# Metric and error order in density fitting

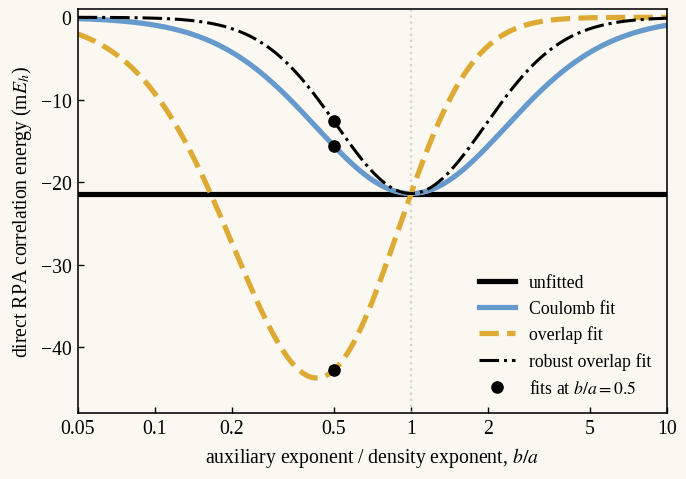

Take one occupied–virtual pair density, a p-type Gaussian of exponent $a$, and fit it with a single p Gaussian of exponent $b$ on the same centre. In this one-pair model, with a fixed gap of $1\,E_h$, the direct RPA correlation energy falls steadily as the repulsive coupling $K$ (twice the Coulomb self-energy integral of the density) grows. Each curve therefore reports how much coupling a fit retains.

**The reference.** The horizontal line is the energy with the unfitted density.

**Projection.** The blue curve touches this line at $b/a=1$ and otherwise stays above it. A Coulomb-metric fit is an orthogonal projection in the Coulomb inner product, so it loses exactly the residual's self-interaction. The loss is quadratic in the residual and has one sign.

**Another metric.** The yellow curve crosses the line at $b/a=1$ with a finite slope. The overlap fit retains a fraction $S^2$ of the density's squared norm, where $S$ is the overlap of the two normalized Gaussians. The self-interaction of a normalized Gaussian scales as $1/b$, so

$$\frac{K_{\text{overlap}}}{K}=\frac{S^2}{b/a}.$$

Near $b/a=1$, $S^2$ is stationary but the denominator is not, which makes the error first order.

Now find the other yellow crossing, far to the left. There the coupling is again exact, so $S^2=b/a$: the abscissa you read is the fraction of squared norm that survived. The energy is right for a density that is mostly lost.

**Robust correction.** The dash-dotted curve keeps the overlap coefficients but cancels the coupling error linear in the residual. Tangency returns. The remaining distance to the blue curve is the price of coefficients that are not Coulomb-optimal: at the dots, the error is about $9\,\mathrm{m}E_h$ instead of $6$. Here the robust coupling stays positive, which secures the upper bound. With many pairs, the robust coupling matrix can acquire negative eigenvalues, and that guarantee is lost.